# Side peaks in the viscoelastic spectrum of a liquid

## Premises and dimensions

Take a classical, isotropic liquid of atoms of mass $m$ at temperature $T$. Its density autocorrelation $F(k,t)$ at wavenumber $k$ is even in time, with $F(k,0)=S(k)$ and spectrum $S(k,\omega)=(2\pi)^{-1}\int F e^{i\omega t}\,dt$. The function $\phi=F/S(k)$ starts with zero slope and is taken to obey

$$\ddot\phi+\omega_0^2\phi+(\omega_L^2-\omega_0^2)\int_0^t e^{-(t-t')/\tau}\dot\phi(t')\,dt'=0,\qquad \omega_0^2=\frac{k_BTk^2}{mS(k)},$$

with a frequency $\omega_L>\omega_0$ and a relaxation time $\tau>0$.

**Predict:** how many numbers fix the shape of the spectrum?

Three rates sharing one dimension leave two groups,

$$r=\omega_L^2/\omega_0^2>1,\qquad \theta=\omega_0\tau .$$

Measure time in units of $1/\omega_0$ and put $x=\omega/\omega_0$. Laplace transformation gives

$$\tilde\phi(s)=\frac{\theta s^2+s+(r-1)\theta}{P(s)},\qquad P(s)=\theta s(s^2+r)+s^2+1 .$$

The scaled spectrum is $\mathrm{Re}\,\tilde\phi(ix)/\pi$:

$$\frac{\omega_0S(k,\omega)}{S(k)}=\frac{(r-1)\theta}{\pi D(x^2)},\qquad D(y)=\theta^2y(y-r)^2+(y-1)^2 .$$

A side peak, meaning a maximum at $\omega\ne0$, is a minimum of $D$ at $y>0$. It is the larger root of

$$D'(y)=\theta^2(3y-r)(y-r)+2(y-1),$$

namely

$$x_p^2=\frac{2r\theta^2-1+\sqrt Q}{3\theta^2},\qquad Q=(r\theta^2+1)^2-6(r-1)\theta^2,$$

provided $Q>0$ and $x_p^2>0$. A central peak exists when $D'(0)=r^2\theta^2-2>0$.

## Three limits

**Predict:** where does the peak sit for fast and for slow relaxation?

Define the damping $\gamma=-\mathrm{Re}\,s$ at the complex zeros of $P$. The leading shift of a zero from its limiting position is $-P/P'$ evaluated there.

**Fast relaxation**, $\theta\to0$ at fixed $r$. Iterating $D'=0$ from $y=1$ and shifting the zero $s=i$ gives

$$x_p\simeq1+\frac{(r-1)(3-r)}{4}\theta^2,\qquad \gamma\simeq\frac{(r-1)\theta}{2}.$$

The peak approaches $\omega_0$, from above if $r<3$ and from below if $r>3$.

**Slow relaxation**, $\theta\to\infty$ at fixed $r$. Starting from $y=r$ and $s=i\sqrt r$ gives

$$x_p\simeq\sqrt r\left[1-\frac{r-1}{2r^2\theta^2}\right],\qquad \gamma\simeq\frac{r-1}{2r\theta}.$$

The peak approaches $\omega_L$ from below. The third zero, $s\simeq-1/(r\theta)$, produces a central line whose weight, the residue of $\tilde\phi$, tends to $1-1/r$.

The two asymptotes of $\gamma$ cross at $\theta=1/\sqrt r$, so the crossover lies at $\omega_L\tau=1$.

**Weak memory**, $r\to1$ at fixed $\theta$. The shift from $s=i$ gives

$$\gamma\simeq\frac{(r-1)\theta}{2(1+\theta^2)},$$

which is greatest at $\theta=1$, the same crossover.

## The criterion

**Predict:** can damping near the crossover erase the side peak? Try the signs of $D'$ at $y=1$ and $y=r$.

They follow from

$$D'(1)=\theta^2(r-1)(r-3),\qquad D'(r)=2(r-1).$$

For $1<r<3$ the slope passes from negative to positive. Hence **if $\omega_L^2<3\omega_0^2$, a side peak lies between $\omega_0$ and $\omega_L$ for any $\tau$.**

The scaled spectrum $\omega_0S(k,\omega)/S(k)$ is plotted against $x$ for five values of $r$, each at the crossover $\theta=1/\sqrt r$. As $r$ grows, the side peak above $\omega_0$ sinks and broadens, and a central peak appears once $r>2$. At $r=3$ the side peak has flattened into a shoulder at $\omega_0$, and at $r=5$ only the central peak remains.

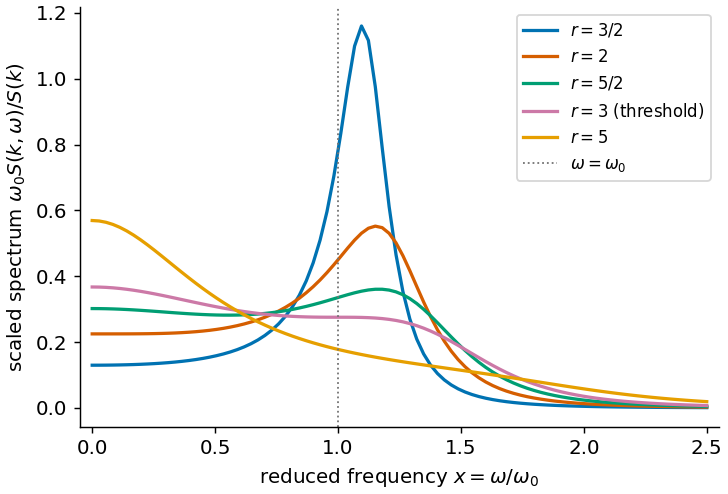

For $r\ge3$ the peak can be lost in two ways. First, $Q\le0$ between

$$\theta_\pm=\frac{\sqrt{6(r-1)}\pm\sqrt{2(r-3)}}{2r},$$

whose geometric mean is the crossover $1/\sqrt r$.

Second, $D'$ has no positive root when its roots have a nonnegative product and a nonpositive sum. This means $\sqrt2/r\le\theta\le1/\sqrt{2r}$ and requires $r\ge4$. At these two ends $Q$ equals $(4/r-1)^2\ge0$ and $3(4-r)/(4r)\le0$, so this interval extends the first one downward.

| Range of $r$ | Side peaks are absent for |
|---|---|
| $1<r<3$ | no $\theta$ |
| $3\le r\le4$ | $\theta_-\le\theta\le\theta_+$ |
| $r>4$ | $\sqrt2/r\le\theta\le\theta_+$ |

For **strong memory**, $r\to\infty$, expanding the square roots puts the upper edge at

$$\omega_L\tau=\sqrt r\,\theta_+\simeq\frac{\sqrt6+\sqrt2}{2}\left(1-\frac{\sqrt3}{2r}\right).$$

## Lovesey's relaxation time

Now adopt Lovesey's choice, $1/\tau=2\sqrt{(\omega_L^2-\omega_0^2)/\pi}$.

**Predict:** how many groups remain, and does the threshold move?

One remains, because $\theta^2=\pi/[4(r-1)]$. Since $r^2\ge4(r-1)$, we have $r^2\theta^2\ge\pi>2$, so there is a central peak for every $r$. The sign of $Q$ is that of

$$r\theta^2+1-\sqrt{6(r-1)}\,\theta=\frac{\pi r}{4(r-1)}+1-\sqrt{\frac{3\pi}{2}},$$

which decreases with $r$. Side peaks therefore survive for

$$r<r_c=\frac{\sqrt{3\pi/2}-1}{\sqrt{3\pi/2}-1-\pi/4},$$

where $r_c$ = 3.038.

## Numbers for a rubidium-like model

Take a model liquid metal with rubidium's atomic mass, 85.47 amu, at 320 K. Assume the forms

$$S(k)=S_0[1+(k\ell)^4],\qquad \omega_L=\frac{2c_L}{a}\sin\frac{ka}{2},$$

with assumed values $S_0$ = 0.02, $\ell$ = 1.5 Å, $c_L$ = 1500 m/s and $a$ = 4 Å. With Lovesey's $\tau$, the model gives these angular frequencies, where $\omega_p=\omega_0x_p$:

| $k$ (Å⁻¹) | $\omega_0$ (ps⁻¹) | $\omega_p$ (ps⁻¹) | $\omega_L$ (ps⁻¹) | $r$ | $\theta$ |
|---|---|---|---|---|---|
| 0.1 | 1.25 | 1.42 | 1.49 | 1.43 | 1.36 |
| 0.4 | 4.70 | 5.22 | 5.38 | 1.31 | 1.58 |
| 0.7 | 5.87 | 6.86 | 7.39 | 1.59 | 1.16 |
| 1.0 | 5.07 | 6.09 | 6.82 | 1.81 | 0.984 |

Every row has $r<3$, so its side peaks would survive any other $\tau$. At fixed $\omega_L$, $r\propto S(k)$: in the last row, reaching $r_c$ would require $S(k)$ to rise from 0.121 to 0.203.

**Predict:** does $k\to0$ lead to fast relaxation?

There $\omega_0\simeq c_0k$, with $c_0=\sqrt{k_BT/(mS_0)}$ = 1250 m/s, and

$$r\simeq r_0\left[1-\frac{(ka)^2}{12}\right],$$

with $r_0=c_L^2/c_0^2$ = 1.45. Lovesey's $\theta$ tends to the constant 1.33, so the limiting shape is fixed and its widths scale as $k$.

An assumed constant $\tau$ = 0.3 ps instead gives $\theta\simeq c_0k\tau\to0$. The damping rate then scales as $k^2$:

$$\omega_0\gamma\simeq\tfrac12(c_L^2-c_0^2)\,\tau k^2,$$

with a coefficient of 1.04 × 10⁻⁷ m²/s. This regime gives way at the crossover $\omega_L\tau=1$, where $k=(2/a)\arcsin[a/(2c_L\tau)]$ = 0.230 Å⁻¹.